APPENDIX. JUDD-OFELT LINE STRENGTHS AND RADIATIVE RATES

1. Conventions and premises

Gaussian units are used, e > 0 is the elementary charge, and λ is the wavelength in vacuum. In SI units e² is replaced by e²/(4πε0). Angular functions carry Condon-Shortley phases. A 3j symbol is written (a b c; α β γ), a 6j symbol {a b c; d e f}, and a Clebsch-Gordan coefficient ⟨aα bβ|cγ⟩. Reduced matrix elements are defined by the Wigner-Eckart theorem in the form

⟨JM|T(t)_Q|J'M'⟩ = (−1)^(J−M) (J t J'; −M Q M') ⟨J||T(t)||J'⟩.   (1)

The premises are as follows.

(a) The ion has N electrons in the 4f shell. Its upper manifold a has angular momentum J and its lower manifold b has J'. Each manifold is the full set of 2J+1 or 2J'+1 states, and the two are orthogonal.

(b) The host acts on the ion through a static field. Its odd-parity part W mixes 4f^N with the configurations 4f^(N−1) n'l', in which the n'l' shell is empty before the promotion. The mixing is kept to first order in W.

(c) All states of one configuration 4f^(N−1) n'l' lie at the same energy Δ(n'l') > 0 above both manifolds a and b.

(d) The states of a are equally populated, and one wavelength λ represents all lines between a and b.

(e) The emission is electric dipole emission. The host is isotropic, transparent and free of dispersion, with refractive index n, and the field at the ion is κ = (n²+2)/3 times the macroscopic field.

2. Rate for a given dipole matrix element

Take the modes of a large volume V of the host. For one mode with unit polarisation vector ε and angular frequency ω, the field operator is

E = i E0 [ε a exp(ik·r) − ε* a† exp(−ik·r)].

With m photons present, the mean of E² is E0²(2m+1). The electric and magnetic energies of a mode are equal on average, so its total energy is n² E0² (2m+1) V/(4π). Setting this equal to ħω(m + 1/2) gives

E0² = 2πħω/(n²V).

The interaction is −κ d·E, with d = −e Σ_i r_i. Since k = nω/c, the number of modes per unit angular frequency and unit solid angle, for one polarisation, is V n³ω²/[(2π)³c³]. The sum over the two polarisations of |ε*·d|² is |d|² − |k̂·d|², where k̂ is the direction of k. Its integral over all directions is 4π|d|² − (4π/3)|d|² = (8π/3)|d|². Fermi's golden rule then gives

A = (2π/ħ²) · [2πħω/(n²V)] κ² · V n³ω²/[(2π)³c³] · (8π/3)|d|²
  = 4 n κ² ω³ |d|²/(3ħc³).   (2)

With ω = 2πc/λ and ħ = h/(2π) this becomes

A = 64π⁴ n κ² |d|²/(3hλ³).   (3)

Define the spherical components D_q = Σ_i r_i C(1)_q(i), where C(k)_q = [4π/(2k+1)]^(1/2) Y_kq. For a transition between two states, |d|² = e² Σ_q |⟨D_q⟩|². The rate from manifold a to manifold b is the sum over final states and the mean over the 2J+1 initial states. With the line strength

S_ed = Σ_(q,M,M') |⟨aJM|D_q|bJ'M'⟩|²,   (4)

which is an area because e² has been taken out, equation (3) gives

A(J→J') = 64π⁴e² / [3h(2J+1)λ³] · [n(n²+2)²/9] · S_ed.   (5)

The sum in (4) is unchanged by a unitary change of basis inside either manifold. It therefore has the same value for crystal-field components as for the states labelled by M and M'.

3. Mixing by the odd field and closure

D_q is odd under inversion and all states of 4f^N have the same parity. Hence D_q has no matrix elements inside the unperturbed 4f^N configuration. Write the odd field as

W = Σ_(k odd, p) B_kp D(k)_p,  D(k)_p = Σ_i r_i^k C(k)_p(i).

Let β run over the states of the admixed configurations. First-order perturbation theory gives the mixed state

|a⟩ − Σ_β |β⟩⟨β|W|a⟩/(E_β − E_a),

and the same form holds for b. To first order in W the dipole matrix element is therefore

⟨D_q⟩ = −Σ_β [ ⟨a|D_q|β⟩⟨β|W|b⟩/(E_β − E_b) + ⟨a|W|β⟩⟨β|D_q|b⟩/(E_β − E_a) ].   (6)

By premise (c) both denominators equal Δ(n'l') for every β of one configuration. The sum over these β is then the projector Π(n'l') onto the configuration, and

⟨D_q⟩ = −Σ_(n'l') Σ_(k,p) [B_kp/Δ(n'l')] ⟨a| D_q Π D(k)_p + D(k)_p Π D_q |b⟩.   (7)

This is the closure step. The products in (7) reduce to one-electron operators. The right-hand factor removes an electron from a 4f orbital and places it in an orbital ν of the empty n'l' shell. To return to 4f^N, the left-hand factor must take the electron out of the same orbital ν. In second quantisation, with f and b_ν the annihilation operators of the two shells,

f†_μ b_ν b†_ν' f_μ' = δ_νν' f†_μ f_μ'

when it acts on states with an empty n'l' shell. Each product is thus a sum over electrons of a one-electron operator, with the intermediate sum running over all orbitals of n'l'.

4. Recoupling to unit tensors

Let u(t) be the one-electron tensor operator in the f shell with ⟨3||u(t)||3⟩ = 1, and let U(t) = Σ_i u(t)(i). The product of two tensor components is expanded in coupled tensors:

C(1)_q C(k)_p = Σ_(t,Q) ⟨1q kp|tQ⟩ [C(1)×C(k)](t)_Q.

With the intermediate states restricted to l', the reduced element of the coupled tensor is

⟨3||[C(1)×C(k)](t)||3⟩ = (−1)^t (2t+1)^(1/2) {1 k t; 3 3 l'} ⟨3||C(1)||l'⟩⟨l'||C(k)||3⟩.   (8)

The opposite order of the factors differs in one place. The Clebsch-Gordan coefficient is now ⟨kp 1q|tQ⟩ = (−1)^(1+k−t) ⟨1q kp|tQ⟩. The 6j symbol is the same, because its first two columns can be exchanged. The product of reduced elements is also the same. This follows from

⟨l||C(k)||l'⟩ = (−1)^l [(2l+1)(2l'+1)]^(1/2) (l k l'; 0 0 0),

which gives ⟨l'||C(k)||l⟩ = (−1)^(l+l') ⟨l||C(k)||l'⟩, so both orders acquire the same sign.

The sum of the two orders therefore contains the factor 1 + (−1)^(1+k−t). For odd k it equals 2 when t is even and 0 when t is odd. Odd t drops out, and (−1)^t in (8) equals 1 for the terms that remain. Define

Ξ(k,t) = 2 Σ_(n'l') {1 k t; 3 3 l'} ⟨3||C(1)||l'⟩⟨l'||C(k)||3⟩ ⟨4f|r|n'l'⟩⟨n'l'|r^k|4f⟩/Δ(n'l').   (9)

Then (7) takes the form

⟨D_q⟩ = −Σ_(k,p) Σ_(t even,Q) B_kp (2t+1)^(1/2) ⟨1q kp|tQ⟩ Ξ(k,t) ⟨a|U(t)_Q|b⟩.   (10)

The 6j symbol in (9) requires that 3, 3 and t form a triangle, so t ≤ 6. The term t = 0 contains U(0), which is a multiple of the electron number and has no matrix element between orthogonal manifolds. The remaining ranks are t = 2, 4, 6. Since k is odd and differs from t by at most 1, k = t − 1 or k = t + 1.

5. Line strength

Insert (10) into (4). By (1) and the orthogonality of the 3j symbols,

Σ_(M,M') ⟨JM|U(t)_Q|J'M'⟩ ⟨JM|U(t')_Q'|J'M'⟩* = δ_tt' δ_QQ' |⟨J||U(t)||J'⟩|²/(2t+1).

The cross terms between different t vanish, and the factor 2t+1 from (10) cancels. What remains is

S_ed = Σ_t |⟨J||U(t)||J'⟩|² Σ_(q,Q) |Σ_(k,p) B_kp ⟨1q kp|tQ⟩ Ξ(k,t)|².

The Clebsch-Gordan coefficients obey

Σ_(q,Q) ⟨1q kp|tQ⟩⟨1q k'p'|tQ⟩ = δ_kk' δ_pp' (2t+1)/(2k+1),

which removes the cross terms between different components of the odd field. Hence

S_ed = Σ_(t=2,4,6) Ω_t |⟨J||U(t)||J'⟩|²,   (11)

Ω_t = (2t+1) Σ_(k,p) |B_kp|² Ξ(k,t)²/(2k+1).   (12)

All properties of the host and of the admixed configurations enter (11) through three non-negative areas Ω_2, Ω_4 and Ω_6. Equations (5) and (11) together are the Judd-Ofelt result for the radiative rate.

The 3j symbol in (1) requires |J − J'| ≤ t ≤ J + J'. Since t ≤ 6, transitions obey |J − J'| ≤ 6. If J = 0, then t = J', so J' must be 2, 4 or 6; the same holds with J and J' exchanged.

6. Reduced elements for the quartets of 4f³

Nd:YAG is represented here by a model ion with three 4f electrons in pure Russell-Saunders coupling. The upper manifold is ⁴F3/2, and the manifolds below it are ⁴I9/2, ⁴I11/2, ⁴I13/2 and ⁴I15/2. For these four, J' − J is 3, 4, 5 and 6. The triangle condition excludes t = 2 for all of them and t = 4 for the last two. The branching ratios therefore depend on Ω_4 and Ω_6 and are independent of Ω_2.

The orbital elements ⟨⁴F||U(t)||⁴I⟩ follow from Slater determinants {m1,m2,m3} of three spin-up f electrons. These have S = 3/2. The largest orbital projection is M_L = 6, reached by {3,2,1} alone, so this determinant is |⁴I, M_L = 6⟩.

The determinants with M_L = 3 are {3,2,−2}, {3,1,−1} and {2,1,0}. The raising operator takes m to m+1 with the factor [(3−m)(4+m)]^(1/2), and a determinant with two equal entries vanishes. This gives

L+ {3,2,−2} = √10 {3,2,−1},
L+ {3,1,−1} = √10 {3,2,−1} + √12 {3,1,0},
L+ {2,1,0} = √6 {3,1,0}.

For the last line, {2,1,0} becomes {3,1,0} when the entry 2 is raised. A state with L = 3 and M_L = 3 is annihilated by L+. The one normalised solution, up to a phase, is

|⁴F, M_L = 3⟩ = (1/2){3,2,−2} − (1/2){3,1,−1} + (1/√2){2,1,0}.   (13)

Now apply U(t)_3 and project on {3,2,1}. Write u(m,m') = ⟨3m|u(t)_3|3m'⟩. Bringing the entries into the order 3,2,1 costs a sign −1 for the second determinant and no sign for the other two. The result is

⟨⁴I,6|U(t)_3|⁴F,3⟩ = (1/2)u(1,−2) + (1/2)u(2,−1) + (1/√2)u(3,0).

For even t, exchanging the outer columns of the 3j symbol leaves it unchanged, while the phase (−1)^(3−m) differs between m = 1 and m = 2. Hence u(1,−2) = −u(2,−1), and the first two terms cancel. Equation (1), applied to orbital momenta, then gives

R_t = |⟨⁴F||U(t)||⁴I⟩|² = (3 t 3; −3 3 0)² / [2 (6 t 3; −6 3 3)²].

Both 3j symbols have an extreme projection and reduce to single terms:

(3 t 3; −3 3 0)² = 6!(t+3)!/[(t+7)!(6−t)!(t−3)!],
(6 t 3; −6 3 3)² = 12! 6!/[(t+10)!(9−t)!].

Therefore

R_t = (t+3)!(t+10)!(9−t)! / [2 · 12! (t+7)!(6−t)!(t−3)!],   (14)

with R_4 = 0.6894 and R_6 = 1.273.

U(t) does not act on spin. The standard reduction for an operator acting on one part of a coupled system gives

|⟨⁴F3/2||U(t)||⁴I_J'⟩|² = 4(2J'+1) {3 3/2 3/2; J' 6 t}² R_t.   (15)

The values for the model ion are

J'     | t = 4 | t = 6
9/2   | 0.2507 | 0.0712
11/2  | 0.1433 | 0.3923
13/2  | 0 | 0.2462
15/2  | 0 | 0.0176

By the orthogonality of the 6j symbols, each column adds up to 4R_t/7.

7. Branching ratios as a function of Ω_4/Ω_6

The branching ratio β(J') is A(J→J') divided by the sum of the rates to the four lower manifolds. In this ratio the constants in (5), the factor 2J+1 and the index factor cancel. Let x = Ω_4/Ω_6 and

g_t(J') = |⟨⁴F3/2||U(t)||⁴I_J'⟩|²/λ(J')³,  G_t = Σ_J' g_t(J').

Then, for Ω_6 > 0,

β(J') = [g_4(J') x + g_6(J')] / [G_4 x + G_6].   (16)

Its derivative is

dβ(J')/dx = [g_4(J') G_6 − g_6(J') G_4] / (G_4 x + G_6)².   (17)

The sign of the numerator does not depend on x, so each branching ratio is monotonic in x. For J' = 13/2 and 15/2, g_4 vanishes and the ratios fall as x grows. The ratios to 9/2 and 11/2 are equal at

x* = [g_6(11/2) − g_6(9/2)] / [g_4(9/2) − g_4(11/2)].   (18)

8. Numerical illustration

The wavelengths of the model ion are assumed to be 900 nm, 1050 nm, 1350 nm and 1850 nm for J' = 9/2, 11/2, 13/2 and 15/2. Equations (15) and (16) then give the following branching ratios.

J'     | x = 0 | x = 0.5 | x = 1 | x = 2
9/2   | 0.181 | 0.349 | 0.438 | 0.533
11/2  | 0.628 | 0.518 | 0.459 | 0.398
13/2  | 0.185 | 0.129 | 0.099 | 0.068
15/2  | 0.005 | 0.004 | 0.003 | 0.002

With these wavelengths the numerator of (17) is positive for J' = 9/2 and negative for J' = 11/2. As x grows from zero without bound, β(9/2) rises from 0.181 towards 0.735, and β(11/2) falls from 0.628 towards 0.265. Equation (18) places their crossing at x* = 1.10. Below this ratio the transition to ⁴I11/2 has the largest branching ratio of the four, and above it the transition to ⁴I9/2 has.

The branching ratio β(9/2) is compared with β(11/2) as a function of x, with the four wavelengths held at 900 nm, 1050 nm, 1350 nm and 1850 nm. The first rises and the second falls, both more slowly as x grows, and they cross at x* = 1.10.

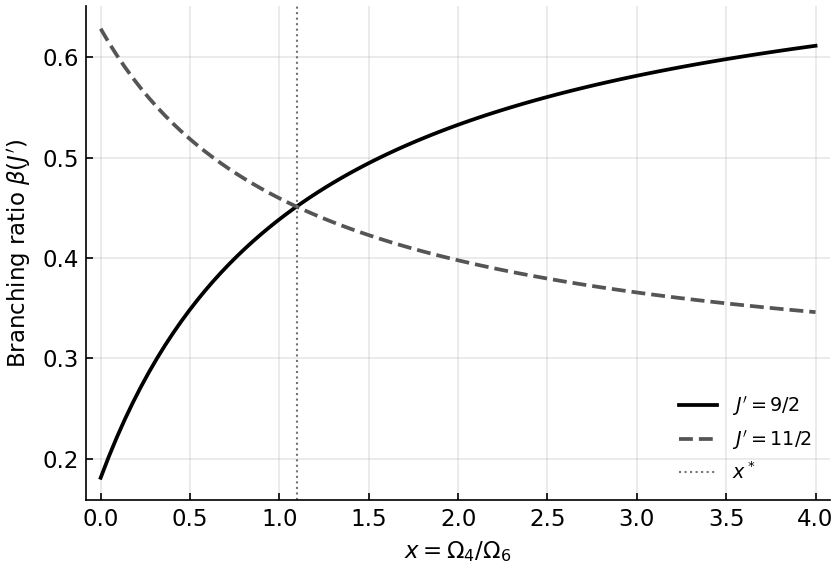

The total rate also needs the index and the size of the Judd-Ofelt parameters. Assume n = 1.8 and Ω_6 = 5 × 10⁻²⁰ cm², and take x = 0.5. Summing (5) over the four lower manifolds gives

A_total = 64π⁴e²/(12h) · [n(n²+2)²/9] · Ω_6 (G_4 x + G_6) = 3840 s⁻¹,

which corresponds to a radiative lifetime of 0.260 ms for the model ion. A change of Ω_6 at fixed x rescales this rate in proportion and leaves every branching ratio in the table unchanged.